## Floor potential of an insulating hole under a bimodal ion energy distribution

A fully insulating floor at the bottom of a hole charges until it receives equal ion and electron fluxes. For ions that follow a slow sinusoidal sheath voltage, and for a fixed fraction $S$ of the electrons reaching the floor, the steady floor potential is

$$V_b = V_0+\frac{\Delta V}{2}\cos(\pi S),\qquad 0<S<1 .$$

Here $eV_0$ is the mean ion energy at the mouth of the hole and $e\,\Delta V$ is the full width of the ion energy distribution. Two derivations follow. The first measures the part of the rf cycle in which ions can reach the floor. The second obtains the energy distribution from its moments and integrates its upper tail.

### Premises and conventions

The model hole is a cylinder in oxide, with aspect ratio $A$ defined as depth divided by diameter. Potentials are measured from the wafer surface at the mouth, and $e>0$ is the elementary charge. The floor is described by one potential $V_b$, and fluxes to it are averages over its area.

**Ions.** The ions are positive and singly charged, and they enter parallel to the axis. Their energy at the mouth is

$$E(\varphi)=e\,(V_0+a\sin\varphi),\qquad a=\frac{\Delta V}{2},\qquad 0<a<V_0 ,$$

where $\varphi$ is the rf phase. This is the slow-sheath premise: each ion gains the energy that belongs to the sheath voltage at its own phase. The ion flux is the same at every phase, so $\varphi$ is uniformly distributed over $2\pi$. Inside the hole the transverse force on the ions is set to zero, and the potential rises monotonically from zero at the mouth to $V_b$ at the floor.

**Electrons.** A fraction $S$ of the electrons that enter the mouth lands on the floor. This fraction does not depend on $V_b$. The rest land on the side wall.

**Balance.** Averaged over an rf period, the ion and electron fluxes entering the mouth have the same value $\Gamma$. Each particle that lands gives up its charge, no secondary particles are emitted, and no current leaks through the floor. The floor potential is constant within one period.

Energy conservation gives an ion the kinetic energy $E-eV_b$ at the floor. The ion therefore arrives if $E>eV_b$ and is turned back if $E<eV_b$. Let $P(V_b)$ be the fraction of ions with $E>eV_b$. Mouth and floor have equal areas, so the mean ion flux to the floor is $\Gamma P(V_b)$ and the mean electron flux is $\Gamma S$. With an effective floor capacitance per area $C>0$, the period-averaged charging equation is

$$C\,\frac{dV_b}{dt}=e\Gamma\,[P(V_b)-S].$$

The steady state satisfies

$$P(V_b)=S .$$

It remains to find $P$ and to invert it. The scaled variable

$$u=\frac{E/e-V_0}{a}=\sin\varphi$$

runs from $-1$ to $1$, and the scaled floor potential is $u_b=(V_b-V_0)/a$.

### First derivation: the passing window in phase

For $-1<u_b<1$, an ion reaches the floor if $\sin\varphi>u_b$. Within one cycle, taken from $-\pi/2$ to $3\pi/2$, the sine rises from $-1$ to $1$ and then falls back to $-1$. It crosses $u_b$ once on the way up and once on the way down, at

$$\varphi_1=\arcsin u_b,\qquad \varphi_2=\pi-\arcsin u_b .$$

The passing phases are those between the two crossings. Their total width is

$$\varphi_2-\varphi_1=\pi-2\arcsin u_b=2\arccos u_b ,$$

where $\arcsin u_b+\arccos u_b=\pi/2$ has been used. Since the phase is uniform over $2\pi$,

$$P(V_b)=\frac{2\arccos u_b}{2\pi}=\frac{1}{\pi}\arccos\!\left(\frac{V_b-V_0}{a}\right).$$

Below $V_0-a$ every ion passes and $P=1$. Above $V_0+a$ none passes and $P=0$. Setting $P=S$ gives $\arccos u_b=\pi S$. The angle $\pi S$ lies between $0$ and $\pi$, which is the range of the arccosine, so the inversion is unique:

$$u_b=\cos(\pi S),\qquad V_b=V_0+a\cos(\pi S).$$

The charging equation also shows that this state is stable. On the interval from $V_0-a$ to $V_0+a$, the function $P$ falls strictly from $1$ to $0$. Hence $P-S$ is positive below the steady potential and negative above it. An uncharged floor starts at $V_b=0$, below the lowest ion energy divided by $e$, and its potential rises monotonically toward the steady value.

### Second derivation: moments and the tail of the energy distribution

This route does not locate the crossings of the waveform. It starts from the moments of $u$ and reconstructs the probability density $\rho(u)$.

**Moments.** Write

$$\sin^{m}\varphi=\left(\frac{e^{i\varphi}-e^{-i\varphi}}{2i}\right)^{m}$$

and average over a uniform phase. In this formula $e^{i\varphi}$ is the complex exponential. Terms that still depend on $\varphi$ average to zero. For odd $m$ no constant term exists. For $m=2n$ the constant term has equal powers of the two exponentials, so that

$$\langle u^{2n}\rangle=\frac{(-1)^n}{4^n}\binom{2n}{n}(-1)^n=\frac{1}{4^n}\binom{2n}{n},\qquad \langle u^{2n+1}\rangle=0 .$$

**Generating function.** Define

$$G(z)=\left\langle\frac{1}{z-u}\right\rangle .$$

For $|z|>1$ the geometric series converges uniformly in $u$ and may be averaged term by term:

$$G(z)=\sum_{n=0}^{\infty}\frac{\langle u^{2n}\rangle}{z^{2n+1}}
=\frac1z\sum_{n=0}^{\infty}\binom{2n}{n}\left(\frac{1}{4z^2}\right)^n .$$

The binomial series $\sum_n\binom{2n}{n}x^n=(1-4x)^{-1/2}$, valid for $|x|<1/4$, gives

$$G(z)=\frac{1}{z\sqrt{1-z^{-2}}}=\frac{1}{\sqrt{z-1}\,\sqrt{z+1}},$$

with principal square roots. The last form is analytic everywhere outside the segment $[-1,1]$. So is $G$, because $u$ is confined to that segment. By the identity theorem the two agree throughout this region.

**Density.** The Stieltjes inversion formula recovers the density from the values of $G$ just above the real axis:

$$\rho(u)=-\frac1\pi\lim_{\varepsilon\to0^+}\operatorname{Im}G(u+i\varepsilon).$$

For $-1<u<1$ the limits of the roots are $\sqrt{z-1}\to i\sqrt{1-u}$ and $\sqrt{z+1}\to\sqrt{1+u}$. Therefore $G\to-i/\sqrt{1-u^2}$, and

$$\rho(u)=\frac{1}{\pi\sqrt{1-u^2}} .$$

Its integral from $-1$ to $1$ is $[\arcsin u]_{-1}^{1}/\pi=1$, so no probability is left for isolated points. The density has its minimum at $u=0$ and grows without bound toward both ends. The energy distribution is thus bimodal, with integrable peaks at $e(V_0-a)$ and $e(V_0+a)$.

**Tail.** The floor collects the ions with $u>u_b$. Since $d(\arccos u)/du=-1/\sqrt{1-u^2}$, the balance becomes

$$S=\int_{u_b}^{1}\frac{du}{\pi\sqrt{1-u^2}}
=\left[-\frac{\arccos u}{\pi}\right]_{u_b}^{1}
=\frac{\arccos u_b}{\pi}.$$

The density is positive, so the tail integral decreases strictly with $u_b$ and equals $S$ at one point. That point is $u_b=\cos(\pi S)$, which again gives

$$V_b=V_0+\frac{\Delta V}{2}\cos(\pi S).$$

### Electron fraction of a cylindrical hole

The result holds for any fixed $S$ between $0$ and $1$. A value for a given aspect ratio follows from further premises: the electrons enter with an isotropic velocity distribution over the downward half-space, travel in straight lines, and stick where they first land.

The fraction of the entering flux with polar angle between $\theta$ and $\theta+d\theta$ is $2\sin\theta\cos\theta\,d\theta$. Over the depth of the hole, the beam at angle $\theta$ shifts sideways by the depth times $\tan\theta$. Its part that reaches the floor is the overlap of two equal circles whose centres are separated by this shift. With $q=A\tan\theta$, the shift divided by the diameter, the overlap as a fraction of the circle area is

$$O(q)=\frac{2}{\pi}\left(\arccos q-q\sqrt{1-q^2}\right),\qquad 0\le q\le1,$$

and it vanishes for $q>1$. Since $\sin^2\theta=q^2/(A^2+q^2)$, the electron fraction is

$$S=\int_0^1 O(q)\,\frac{d}{dq}\!\left(\frac{q^2}{A^2+q^2}\right)dq .$$

The boundary terms of an integration by parts vanish, and $O'(q)=-(4/\pi)\sqrt{1-q^2}$. Hence

$$S=\frac4\pi\int_0^1\frac{q^2\sqrt{1-q^2}}{A^2+q^2}\,dq
=1-\frac{4}{\pi}\,A^2\int_0^1\frac{\sqrt{1-q^2}}{A^2+q^2}\,dq .$$

The substitution $q=\sin t$ turns the remaining integral into

$$\int_0^{\pi/2}\left(\frac{1+A^2}{A^2+\sin^2t}-1\right)dt
=\frac{\pi}{2}\left(\frac{\sqrt{1+A^2}}{A}-1\right),$$

where $\int_0^{\pi/2}dt/(A^2+\sin^2t)=(\pi/2)/(A\sqrt{1+A^2})$. The electron fraction is therefore

$$S=1-2\left(A\sqrt{1+A^2}-A^2\right)=\left(\sqrt{1+A^2}-A\right)^2 .$$

### Values for a biased fluorocarbon plasma

Take a bias frequency of 2 MHz, $V_0=$ 500 V, $\Delta V=$ 600 V and $A=$ 5. The incident ion energies then run from 200 to 800 eV. The geometric electron fraction is $S=$ 0.00980, and the floor potential is

$V_b=$ 799.86 V.

The floor lies 0.142 V below the upper edge of the distribution, measured in volts. The formula bounds this distance. From $1-\cos x=2\sin^2(x/2)\le x^2/2$ and

$$S=\frac{1}{\left(\sqrt{1+A^2}+A\right)^2}<\frac{1}{\left(A+A\right)^2}=\frac14\,A^{-2}$$

it follows that

$$V_0+a-V_b\le\frac{a}{2}\,(\pi S)^2<\frac{a}{2}\left(\frac{\pi}{4}\,A^{-2}\right)^2,$$

and the last expression equals 0.148 V here. The frequency $f$ does not enter $V_b$. It sets the duration of the passing window, $S/f=$ 4.90 ns in each period.

The ions that arrive keep the energy $E-eV_b$. With $\theta'=\varphi-\pi/2$ the passing window is $|\theta'|<\pi S$, and the mean landing energy is

$$\bar W=\frac{ea}{2\pi S}\int_{-\pi S}^{\pi S}\left[\cos\theta'-\cos(\pi S)\right]d\theta'
=ea\left[\frac{\sin(\pi S)}{\pi S}-\cos(\pi S)\right].$$

The table compares the geometric fraction with three assumed larger fractions at the same $V_0$ and $\Delta V$.

| Electron fraction $S$ | $V_b$ (V) | $\bar W$ (eV) |
|---|---:|---:|
| 0.00980 (geometric) | 799.9 | 0.0949 |
| 0.1 (assumed) | 785.3 | 9.77 |
| 0.25 (assumed) | 712.1 | 58.0 |
| 0.5 (assumed) | 500.0 | 191 |

A larger electron fraction lowers the floor potential, because $dV_b/dS=-\pi a\sin(\pi S)<0$. It also widens the range of ion energies that reach the floor. At $S=1/2$ the floor sits at $V_0$, the median of the symmetric distribution.

Inverting the balance $P(V_b)=S$ gives the floor potential plotted here against $S$, with $V_0$ fixed at 500 V and $\Delta V$ equal to 200, 400 and 600 V. Each curve falls from the upper edge of its ion energy distribution to the lower edge, flat near both ends and steepest at $S=1/2$, where all three cross at $V_0$.

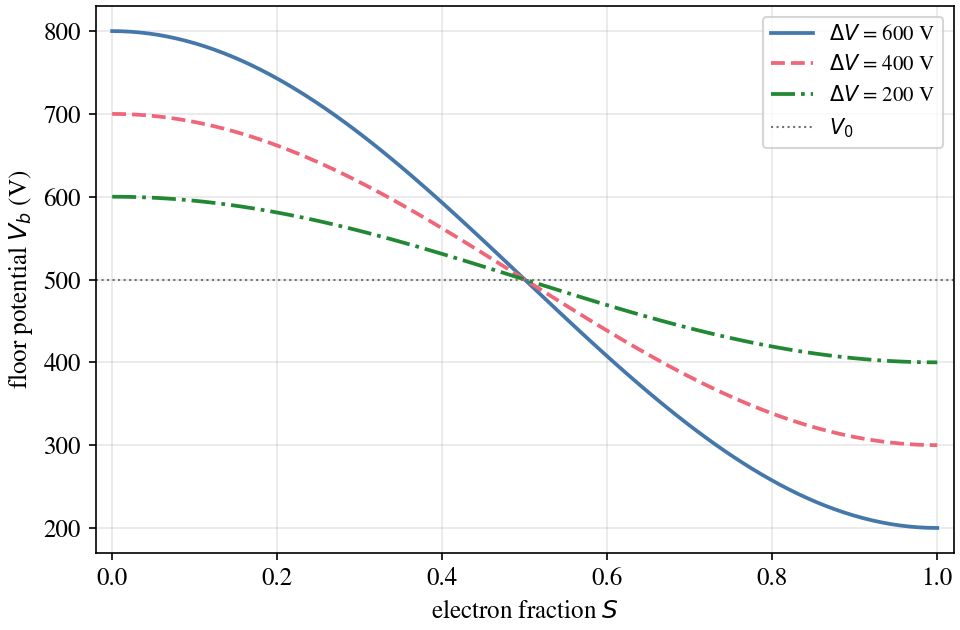

### What each route assumes

**Both routes** use the charge balance $P(V_b)=S$ and the premises behind it: equal mean fluxes at the mouth, an insulating floor at one steady potential, axial ions that meet no barrier higher than $V_b$, and an electron fraction independent of $V_b$. Both also use the sinusoidal energy law with uniformly distributed phase. The formula for $S(A)$ and the values computed from it add straight electron paths, isotropic entry and sticking walls.

**The phase route** uses the order of energies within a cycle. It needs a waveform with one rise and one fall per period, so that the passing phases form a single window, and it needs the positions of the two crossings. It does not need the energy density.

**The moment route** uses the waveform through the averages $\langle u^m\rangle$. It needs a bounded energy range, which ensures that the series for $G$ converges for $|z|>1$ and that $G$ is analytic outside $[-1,1]$. It also needs the Stieltjes inversion formula. The order in which the energies occur does not enter: any ion flux with the same moments on the same bounded range has the same $\rho(u)$ and, under the shared balance premises, the same floor potential.